\section*{Flat-field power of two separated groups of one glass}

A projection lens that images a plane mask onto a plane wafer has to converge light and has to keep the image flat. Two thin groups of one material, with powers $+P$ and $-P$ and a separation $d$, can meet both demands. Their Petzval sum, which sets the curvature of an image free of astigmatism, is zero, while their net power is $P^2d$ in either order. We first derive the curvature of the image from the law of refraction, then the power of the pair, and from these the bulge-and-waist form of a flat-field lens. The last steps remove the astigmatism and put numbers to a model of calcium fluoride groups.

\subsection*{1. Premises and conventions}

The derivation rests on five premises.
\begin{enumerate}
\item Light of one wavelength $\lambda$ travels along rays that obey Snell's law. All media are transparent, homogeneous and isotropic.
\item The refracting surfaces are spheres or planes centred on one axis. There are no mirrors.
\item Every lens element has the same refractive index $n>1$. The word glass means this one material, whether crystalline or not. The spaces around the elements have index 1.
\item The elements are thin, meaning that the two vertices of an element are taken to coincide. A thin group is one such element or several in contact.
\item Powers and axial image positions are paraxial. The foci away from the axis are those of narrow pencils of rays, and their positions are kept to second order in the field height.
\end{enumerate}

Light travels along the axis toward $+z$. A ray has height $y$ and slope $u=dy/dz$. A surface of radius $R$ has curvature $c=1/R$, positive when its centre lies on the $+z$ side of its vertex. Axial distances are measured from the vertex of the surface under discussion and are positive toward $+z$.

At any one surface the index is $N$ on the incident side and $N'$ on the far side. A prime marks a quantity after refraction, and $\Delta$ stands for the value after refraction minus the value before it. A quantity whose $\Delta$ vanishes is called an invariant of that surface.

Two rays are followed through the lens. The marginal ray leaves the axial object point and passes the rim of the aperture stop. The chief ray leaves an off-axis object point and passes the centre of the stop. Symbols that belong to the chief ray carry a bar.

\subsection*{2. Paraxial refraction and its invariants}

At height $y$ the normal to a surface has slope $-cy$, so a paraxial ray meets the surface at the angle of incidence $i=u+cy$. The paraxial form of Snell's law, $Ni=N'i'$, then gives
\begin{equation}
N'u'=Nu-\phi\,y,\qquad \phi=(N'-N)\,c ,
\label{eq:refr}
\end{equation}
where $\phi$ is the power of the surface.

Let the incident marginal ray aim at the axial point $z=l$ and the refracted ray at $z=l'$. These are the object and image distances of this surface. Since $u=-y/l$, the product $Ni$ equals $Ny(c-1/l)$. The height $y$ is the same on both sides, so
\begin{equation}
Q=N\left(c-\frac1l\right)
\label{eq:Q}
\end{equation}
is an invariant.

The chief ray meets the surface at height $\bar y$ with slope $\bar u$ and angle of incidence $\bar\imath=\bar u+c\bar y$. It crosses the object plane at the field height $h=\bar y+l\bar u$. Consider
\begin{equation}
K=\frac{Nh}{l}=N\left(\bar u+\frac{\bar y}{l}\right)=N\bar\imath-\bar y\,Q .
\label{eq:K}
\end{equation}
The product $N\bar\imath$ is an invariant by Snell's law, and $\bar y$ and $Q$ are invariants too. Hence $K$ is an invariant, which fixes the paraxial image height $h'$.

\subsection*{3. The foci of an oblique pencil}

A narrow pencil around the chief ray has two foci. The fan of rays in the plane that contains the axis and the chief ray forms the tangential focus. The fan at right angles to it forms the sagittal focus. Let $t$ and $s$ be the distances to these foci, measured along the chief ray from its point of incidence and positive in the direction of travel. For a narrow pencil at a spherical surface they obey the Coddington equations,
\begin{equation}
\Delta\left[N\left(\frac1s-c\cos I\right)\right]=0,\qquad
\Delta\left[N\left(\frac{\cos^2I}{t}-c\cos I\right)\right]=0,
\label{eq:codd}
\end{equation}
where $I$ is the angle of incidence of the real chief ray.

As the object point moves over the field, each focus traces a surface of revolution about the axis. Its axial distance from the paraxial plane, called its sag, is therefore even in $h$. To second order we write the sagittal and tangential sags as
\begin{equation}
\delta_S=\tfrac12\kappa_Sh^2,\qquad \delta_T=\tfrac12\kappa_Th^2 .
\label{eq:sag}
\end{equation}
The curvatures $\kappa_S$ and $\kappa_T$ follow the same sign rule as $c$. A flat field means that both vanish in the final image.

To find how a surface changes these curvatures, we expand Eq.~\eqref{eq:codd} to second order in the field. The real chief ray departs from the paraxial one in third order, so the paraxial values $\bar y$, $\bar u$ and $\bar\imath$ may be used in the second-order terms. The point of incidence lies at $z=c\bar y^2/2$ and the sagittal focus at $z=l+\delta_S$. The distance between them along the ray is their axial separation divided by $\cos\bar u$, which gives
\begin{equation}
\frac1s=\frac{\cos\bar u}{l+\delta_S-c\bar y^2/2}
\simeq\frac1l-\frac{\delta_S}{l^2}+\frac{c\bar y^2}{2l^2}-\frac{\bar u^2}{2l}.
\end{equation}
The same expression with $\delta_T$ gives $1/t$. With $\cos I\simeq1-\bar\imath^{\,2}/2$ and $\cos^2I\simeq1-\bar\imath^{\,2}$, the two round brackets of Eq.~\eqref{eq:codd} become
\begin{equation}
\frac1s-c\cos I\simeq\frac1l-c-\frac{\delta_S}{l^2}+\frac G2 ,
\end{equation}
\begin{equation}
\frac{\cos^2I}{t}-c\cos I\simeq\frac1l-c-\frac{\delta_T}{l^2}+\frac G2-\frac{\bar\imath^{\,2}}{l},
\end{equation}
with the abbreviation
\begin{equation}
G=\frac{c\bar y^2}{l^2}-\frac{\bar u^2}{l}+c\,\bar\imath^{\,2}.
\end{equation}

Now multiply by $N$ and apply $\Delta$. The terms $N(1/l-c)=-Q$ drop out because $Q$ is an invariant. By Eqs.~\eqref{eq:K} and \eqref{eq:sag}, each sag term can be written $N\delta/l^2=K^2\kappa/(2N)$, and the invariant $K^2$ can be taken outside $\Delta$. What remains is
\begin{equation}
K^2\,\Delta\left(\frac{\kappa_S}{N}\right)=\Delta(NG),
\label{eq:S}
\end{equation}
\begin{equation}
K^2\,\Delta\left(\frac{\kappa_T}{N}\right)=\Delta(NG)-2\,\Delta\left(\frac{N\bar\imath^{\,2}}{l}\right).
\label{eq:T}
\end{equation}

\subsection*{4. The Petzval sum}

Equations~\eqref{eq:S} and \eqref{eq:T} contain the path of the chief ray and the object distance. One combination of them is free of both. Define the Petzval curvature $\kappa_P$ and the astigmatism $A$ by
\begin{equation}
\kappa_P=\frac{3\kappa_S-\kappa_T}{2},\qquad A=\kappa_T-\kappa_S .
\label{eq:def}
\end{equation}
Solved for the two focal curvatures, these definitions read
\begin{equation}
\kappa_S=\kappa_P+\tfrac12A,\qquad \kappa_T=\kappa_P+\tfrac32A .
\label{eq:ST}
\end{equation}
The field is thus flat if and only if $\kappa_P=0$ and $A=0$.

Three halves of Eq.~\eqref{eq:S} minus one half of Eq.~\eqref{eq:T} gives
\begin{equation}
K^2\,\Delta\left(\frac{\kappa_P}{N}\right)=\Delta\left[N\left(G+\frac{\bar\imath^{\,2}}{l}\right)\right].
\label{eq:P1}
\end{equation}
To simplify the right side, substitute $\bar u=\bar\imath-c\bar y$ in $G$ and collect a square:
\begin{equation}
G+\frac{\bar\imath^{\,2}}{l}=c\left[\left(\bar\imath+\frac{\bar y}{l}\right)^2-\frac{c\bar y^2}{l}\right].
\end{equation}
The quantity being squared equals $h/l+c\bar y$. Expanding the square and using Eqs.~\eqref{eq:Q} and \eqref{eq:K}, we obtain
\begin{equation}
N\left(G+\frac{\bar\imath^{\,2}}{l}\right)=\frac{cK^2}{N}+2c^2\bar y\,K+c^2\bar y^2Q .
\end{equation}
The last two terms consist of invariants and vanish under $\Delta$. The factor $K^2$ then cancels from Eq.~\eqref{eq:P1}, leaving
\begin{equation}
\Delta\left(\frac{\kappa_P}{N}\right)=c\,\Delta\left(\frac1N\right)=-\frac{\phi}{NN'} .
\label{eq:P2}
\end{equation}
Neither $l$ nor the chief ray appears here. The result therefore carries over to the limit of an infinitely distant object, in which $1/l\to0$ at fixed $h/l$.

The focal surfaces formed by one refracting surface are the object surfaces of the next, so $\kappa_P/N$ does not change between them. The increments of Eq.~\eqref{eq:P2} simply add. For a plane object, which has $\kappa_P=0$, and an image space of index 1, the final image has
\begin{equation}
\kappa_P=-S,\qquad S=\sum_{\text{surfaces}}\frac{\phi}{NN'} .
\label{eq:petz}
\end{equation}
This is Petzval's theorem, and $S$ is the Petzval sum. It contains the curvatures and the indices but none of the spacings.

The astigmatism follows from Eq.~\eqref{eq:T} minus Eq.~\eqref{eq:S}. Taking the invariant $(N\bar\imath)^2$ outside $\Delta$ gives
\begin{equation}
\Delta\left(\frac AN\right)=-2\left(\frac{N\bar\imath}{K}\right)^2\Delta\left(\frac1{Nl}\right).
\label{eq:ast}
\end{equation}
These increments add in the same way. They depend on the chief ray and hence on the position of the stop.

Astigmatism cannot hide a nonzero Petzval sum. The Petzval sag $\delta_P=\kappa_Ph^2/2$ equals $(3\delta_S-\delta_T)/2$ by Eq.~\eqref{eq:def}, and the triangle inequality gives
\begin{equation}
\max\left(|\delta_S|,|\delta_T|\right)\ge\tfrac12|\delta_P| .
\label{eq:bound}
\end{equation}
Whatever the value of $A$, at least one focus lies half the Petzval sag or more from the paraxial image plane.

\subsection*{5. Thin groups of one glass}

Take a thin element with front curvature $c_a$ and back curvature $c_b$. Its surface powers are $(n-1)c_a$ and $(1-n)c_b$. A paraxial ray has the same height at both surfaces, so two applications of Eq.~\eqref{eq:refr} give
\begin{equation}
u'=u-p\,y,\qquad p=(n-1)(c_a-c_b),
\label{eq:thin}
\end{equation}
where $p$ is the power of the element. At both surfaces the product $NN'$ equals $n$, so the element contributes $p/n$ to the Petzval sum.

Elements in contact share one ray height, and their powers add. A thin group of total power $p$ therefore obeys the same ray equation and also contributes $p/n$, however its power is divided among its surfaces. For a train of groups with powers $p_j$,
\begin{equation}
S=\frac1n\sum_jp_j .
\label{eq:sum}
\end{equation}

If all the groups are in contact, their net power is $\Phi=\sum_jp_j$, and Eq.~\eqref{eq:petz} becomes
\begin{equation}
\kappa_P=-\frac{\Phi}{n},\qquad \delta_P=-\frac{\Phi h^2}{2n}.
\label{eq:contact}
\end{equation}
For a real image, which lies behind the lens, a converging group thus has a Petzval surface whose edge bends toward the lens. With one glass and all elements in contact, a flat field would require zero power. The spacings offer a way out, because they are absent from $S$ but, as shown next, present in $\Phi$.

\subsection*{6. Two separated groups}

Let a group of power $p_1$ be followed, at a distance $d>0$, by a group of power $p_2$. Across the gap the slope is constant and the height grows by $ud$. Acting on the column $(y,u)$, the first group, the gap and the second group combine to the matrix
\begin{equation}
\begin{pmatrix}1&0\\-p_2&1\end{pmatrix}
\begin{pmatrix}1&d\\0&1\end{pmatrix}
\begin{pmatrix}1&0\\-p_1&1\end{pmatrix}
=\begin{pmatrix}1-dp_1&d\\-\Phi&1-dp_2\end{pmatrix},
\end{equation}
where
\begin{equation}
\Phi=p_1+p_2-d\,p_1p_2 .
\label{eq:power}
\end{equation}
A ray that enters parallel to the axis at height $y_1$ leaves the second group at height $y_2=(1-dp_1)y_1$ with slope $-\Phi y_1$. Thus $\Phi$ is the net power, and $F=1/\Phi$ is the focal length. The ray crosses the axis at the back focal distance
\begin{equation}
b=\frac{1-dp_1}{\Phi}
\label{eq:bfd}
\end{equation}
from the second group.

By Eq.~\eqref{eq:sum}, a zero Petzval sum requires $p_2=-p_1$. Let $P>0$ be the common magnitude of the two powers. Whichever group comes first, $p_1+p_2=0$ and $p_1p_2=-P^2$. Equations~\eqref{eq:sum} and \eqref{eq:power} then give the central result,
\begin{equation}
\boxed{\;S=\frac Pn-\frac Pn=0,\qquad \Phi=P^2d>0\;}
\label{eq:main}
\end{equation}
The pair converges light in either order, and its Petzval surface is a plane for every separation and every object distance.

The order does affect where the focus lies. Write $b_+$ for the back focal distance with the positive group first and $b_-$ for that with the negative group first. Equation~\eqref{eq:bfd} gives
\begin{equation}
b_+=\frac{1-Pd}{P^2d}=F-\frac1P,\qquad
b_-=\frac{1+Pd}{P^2d}=F+\frac1P .
\label{eq:orders}
\end{equation}
With the positive group first, a distant object has a real image behind the lens if $Pd<1$. With the negative group first, that image is real for every $d$, and the clearance behind the lens exceeds the focal length.

Solving Eq.~\eqref{eq:main} for the group power shows what the flat Petzval surface costs:
\begin{equation}
P=\sqrt{\frac{\Phi}{d}},\qquad \frac P\Phi=\sqrt{\frac Fd}.
\label{eq:cost}
\end{equation}
When the gap is shorter than the focal length, each group must be stronger than the lens as a whole. Halving the gap at fixed focal length raises both group powers by the factor $\sqrt2$.

The use of one glass has a further consequence. At fixed curvatures, Eq.~\eqref{eq:thin} makes every power proportional to $n-1$. A change of index common to both groups therefore leaves $p_1+p_2=0$ and $S=0$ intact, while the net power varies as $(n-1)^2$.

\subsection*{7. Bulges and waists}

The reason for Eq.~\eqref{eq:main} is that a group deflects a ray in proportion to the ray height, whereas it enters the Petzval sum with a weight that is independent of that height. This reasoning extends to any number of groups. Let the marginal ray have height $y_j$ at group $j$. Adding Eq.~\eqref{eq:thin} over all groups gives
\begin{equation}
u_{\mathrm{in}}-u_{\mathrm{out}}=\sum_jp_jy_j ,
\end{equation}
where $u_{\mathrm{in}}$ and $u_{\mathrm{out}}$ are the slopes before and after the lens.

If $S=0$, the positive powers add to some total $P_{\mathrm{tot}}$ and the negative powers add to $-P_{\mathrm{tot}}$. Define the mean ray heights at the two kinds of group, weighted by power:
\begin{equation}
y_+=\frac1{P_{\mathrm{tot}}}\sum_{p_j>0}p_jy_j,\qquad
y_-=\frac1{P_{\mathrm{tot}}}\sum_{p_j<0}|p_j|\,y_j .
\end{equation}
The total deflection is then
\begin{equation}
u_{\mathrm{in}}-u_{\mathrm{out}}=P_{\mathrm{tot}}\,(y_+-y_-).
\label{eq:bulge}
\end{equation}

For the pair, take a ray that enters parallel to the axis at $y_1>0$. If the positive group comes first, it lowers the ray to $(1-Pd)y_1$ at the negative group. If the negative group comes first, it raises the ray to $(1+Pd)y_1$ at the positive group. In both cases $y_+-y_-=Pd\,y_1$, and Eq.~\eqref{eq:bulge} returns the deflection $P^2d\,y_1$. The order does not matter because either arrangement puts the positive group at the greater ray height, and by the same amount.

Now take a projection lens that forms a real image of a real mask with no intermediate image. Its marginal ray leaves the mask with $u_{\mathrm{in}}>0$, stays above the axis, and reaches the wafer with $u_{\mathrm{out}}<0$. The left side of Eq.~\eqref{eq:bulge} is positive and equals the sum of the paraxial numerical apertures on the two sides. It follows that $y_+>y_-$. In a lens of one glass with zero Petzval sum, the axial beam must on weighted average be wider at the positive groups than at the negative groups. A wide region is called a bulge, and a narrow region between two bulges is called a waist. For given numerical apertures, a greater difference $y_+-y_-$ permits a proportionally smaller total power $P_{\mathrm{tot}}$.

Two pairs suffice to build such a lens. Place a negative-first pair behind its own mirror image, with the two negative groups in contact. The resulting powers are $+P$, $-2P$, $+P$, with two gaps $d$, and their sum is zero. Put the mask at the distance $b_-$ in front of the first group. Because ray paths are reversible, the marginal ray runs parallel to the axis between the two halves of the central group, at some height $y_w$. The second pair brings it to a focus at the distance $b_-$ behind the last group, and by symmetry the image has unit size. The ray height is $(1+Pd)y_w$ at both outer groups and $y_w$ at the centre: two positive bulges enclose a negative waist.

\subsection*{8. Removing the astigmatism}

By Eq.~\eqref{eq:ST}, a flat field also requires $A=0$. The free parameter for this is the shape of an element: adding the same amount to both of its curvatures changes neither its power nor its Petzval contribution.

Consider a thin element of power $p$ and front curvature $c$. For the incident light define $V=1/l$ and $W=-\bar u/\bar y$, the reciprocal distances to the points where the marginal ray and the chief ray cross the axis. Introduce
\begin{equation}
a=c-W,\qquad g=\frac{np}{n-1}.
\end{equation}
At the front surface $N\bar\imath=\bar y\,a$. The back surface has curvature $c-p/(n-1)$, and the chief ray leaves it with slope $\bar u-p\bar y$, so there $N\bar\imath=\bar y\,(a-g)$. At both surfaces $K=\bar y\,(V-W)$.

Inside the element, Eq.~\eqref{eq:Q} gives $n/l=V+(n-1)c$, and behind it $1/l=V+p$. The change of $1/(Nl)$ at the front surface is therefore
\begin{equation}
X=\frac{V+(n-1)c}{n^2}-V=\frac{n-1}{n^2}\left[c-(n+1)V\right],
\end{equation}
and the change at the back surface is $p-X$. By Eq.~\eqref{eq:ast}, the element adds the astigmatism $-2[a^2X+(a-g)^2(p-X)]/(V-W)^2$. Using $a^2-(a-g)^2=g(2a-g)$ and $gX=p\,[c-(n+1)V]/n$, this becomes
\begin{equation}
A_{\mathrm{el}}=-\frac{2p}{(V-W)^2}\left\{(a-g)^2+\frac{(2a-g)\left[c-(n+1)V\right]}{n}\right\}.
\label{eq:Ael}
\end{equation}
For an element at the stop, $\bar y\to0$ and $|W|\to\infty$, so $A_{\mathrm{el}}=-2p$ for any shape.

Apply this to a pair of single elements with the negative one first, the stop at that element, and a distant object. The first element adds $A_{\mathrm{el}}=+2P$. The light reaching the second element diverges from a point at the distance $1/P$ in front of the first, and the chief ray crosses the axis at the stop. At the second element, therefore,
\begin{equation}
V=-\frac{P}{1+Pd},\qquad W=-\frac1d,\qquad g=\frac{nP}{n-1}.
\label{eq:VW}
\end{equation}
The total astigmatism vanishes when the second element adds $-2P$, that is, when its front curvature satisfies
\begin{equation}
(c-W-g)^2+\frac{(2c-2W-g)\left[c-(n+1)V\right]}{n}=(V-W)^2 .
\label{eq:shape}
\end{equation}
This is a quadratic equation in $c$. Each real root gives a lens of power $P^2d$ with $\kappa_S=\kappa_T=0$.

These results hold under the premises of Section 1: thin groups of one index in spaces of index 1, narrow pencils, and second order in the field height. Equation~\eqref{eq:main} needs nothing more, whereas Eq.~\eqref{eq:shape} also uses the stated order, stop position and distant object.

\subsection*{9. Numerical illustration}

Take a model of calcium fluoride lens groups at $\lambda=157$~nm. The model material is isotropic, with an assumed index $n=1.56$, and the gas around it has index 1. All the numbers that follow belong to this model. The lens is to image a distant plane object with focal length $F=400$~mm, so that $\Phi=2.50\ \mathrm{m^{-1}}$. The field extends to an image height $h=20$~mm, and the numerical aperture on the image side is $\mathrm{NA}=0.05$.

To judge the sags we need a focus tolerance. Moving the image plane a distance $\delta$ from the centre of a converging spherical wave changes the path of a ray at angle $\theta$, relative to the axial ray, by $\delta(1-\cos\theta)$ in magnitude. At the rim of the aperture this is $\delta\,\mathrm{NA}^2/2$ to second order in the angle. Adopting a quarter of a wavelength as the limit gives
\begin{equation}
\delta_{\max}=\frac{\lambda}{2\,\mathrm{NA}^2}=0.0314\ \mathrm{mm}.
\end{equation}

A single thin group of the required power has, by Eq.~\eqref{eq:contact}, a Petzval radius $1/\kappa_P=-nF=-624$~mm. At the edge of the field its Petzval sag is $\delta_P=-0.321$~mm, which is 10.2 times the tolerance in magnitude. Half of this sag still exceeds $\delta_{\max}$. By Eq.~\eqref{eq:bound}, no choice of shapes or stop position brings both foci of such a group within the tolerance of the paraxial image plane.

Now use two groups separated by $d=100$~mm. Equation~\eqref{eq:cost} gives
\begin{equation}
P=\sqrt{\frac{\Phi}{d}}=5\ \mathrm{m^{-1}},\qquad Pd=0.500.
\end{equation}
The groups have focal lengths of $\pm200$~mm. Their contributions to the Petzval sum are $\pm3.21\ \mathrm{m^{-1}}$ and cancel. The marginal ray enters at $y_1=F\,\mathrm{NA}=20$~mm, and Eqs.~\eqref{eq:power} and \eqref{eq:orders} give the following values for the two orders.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Positive first & Negative first\\
\hline
Net power ($\mathrm{m^{-1}}$) & 2.50 & 2.50\\
Ray height at the positive group (mm) & 20 & 30\\
Ray height at the negative group (mm) & 10 & 20\\
Back focal distance (mm) & 200 & 600\\
\hline
\end{tabular}
\end{center}

In both orders the ray is 10~mm higher at the positive group than at the negative one. Multiplied by $P$, this difference gives the required final slope of magnitude 0.05, as Eq.~\eqref{eq:bulge} states.

Compared with a single group of the same focal length $F=400$~mm, the pair brings the marginal ray down at the same final slope in either order, but to a different focus. The figure shows the ray height against the distance $z$ from the first group, for $d=100$~mm and an entering height $y_1=20$~mm. With the positive group first the ray drops across the gap and meets the axis 200~mm behind the second group, whereas with the negative group first it rises into a bulge and meets the axis 600~mm behind the second group.

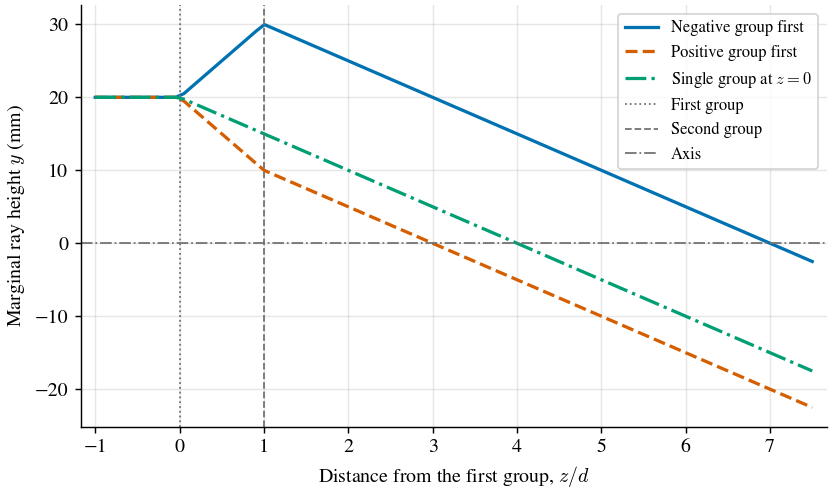

To complete the flat field, choose the negative-first order and put the stop at the first element. Make that element plano-concave, with a plane front and a back radius $(n-1)/P=112$~mm. Equation~\eqref{eq:VW} gives $V=-3.33\ \mathrm{m^{-1}}$, $W=-10\ \mathrm{m^{-1}}$ and $g=13.9\ \mathrm{m^{-1}}$. Equation~\eqref{eq:shape} then has two real roots, $c=-0.825\ \mathrm{m^{-1}}$ and $c=-2.23\ \mathrm{m^{-1}}$. The root of smaller magnitude makes the positive element a meniscus, concave toward the stop, with a front radius of $-1212$~mm and a back radius of $-103$~mm.

By Eq.~\eqref{eq:Ael}, the negative element adds the astigmatism $10\ \mathrm{m^{-1}}$ and the meniscus adds $-10\ \mathrm{m^{-1}}$. Both $A$ and $S$ are thus zero. The model pair has the same focal length of 400~mm as the single group, and to second order in the field height both of its focal surfaces lie in one plane, 600~mm behind the meniscus.